**Why x = 0.9 and x = 0.1 have different mobilities**

You took the higher blue plateau to mean that scattering is weaker at $x=0.9$ by the full ratio of the plateaus. Only part of that ratio comes from scattering. The curves are calculated for electrons in a Mo$_{1-x}$W$_x$S$_2$ monolayer, with weak, random alloy disorder as the only scatterer and its strength per site held fixed.

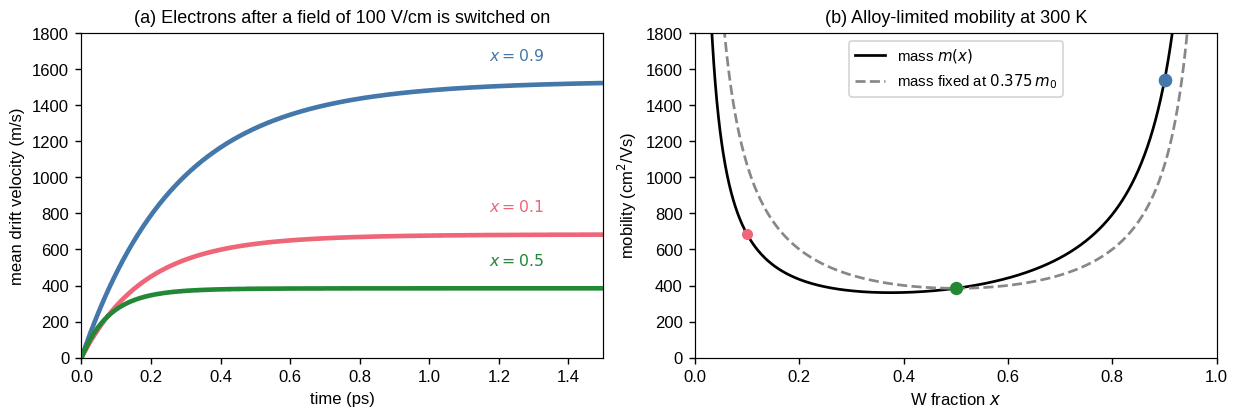

In (a), mark when the blue and red curves reach half their plateaus: about 0.19 and 0.13 ps. So the scattering time $\tau$ is about 1.5 times longer for blue. Now divide the plateau heights. The ratio is larger, because blue also starts more steeply: before scattering matters, the acceleration is $eF/m$, with $F$ the field and $m$ the effective mass.

Mass therefore counts twice. A heavier electron accelerates less, and in two dimensions it also has more states to scatter into, so $1/\tau\propto x(1-x)\,m$. Together,

$$\mu\propto\frac{1}{x(1-x)\,m^2}.$$

Between $x=0.1$ and $0.9$, $x(1-x)$ cancels and only the squared mass ratio remains.

Try $x=0.2$ and $0.8$, where $m=0.441\,m_0$ and $0.326\,m_0$. Predict the mobility ratio, then check it on the black curve in (b). What should the dashed curve give?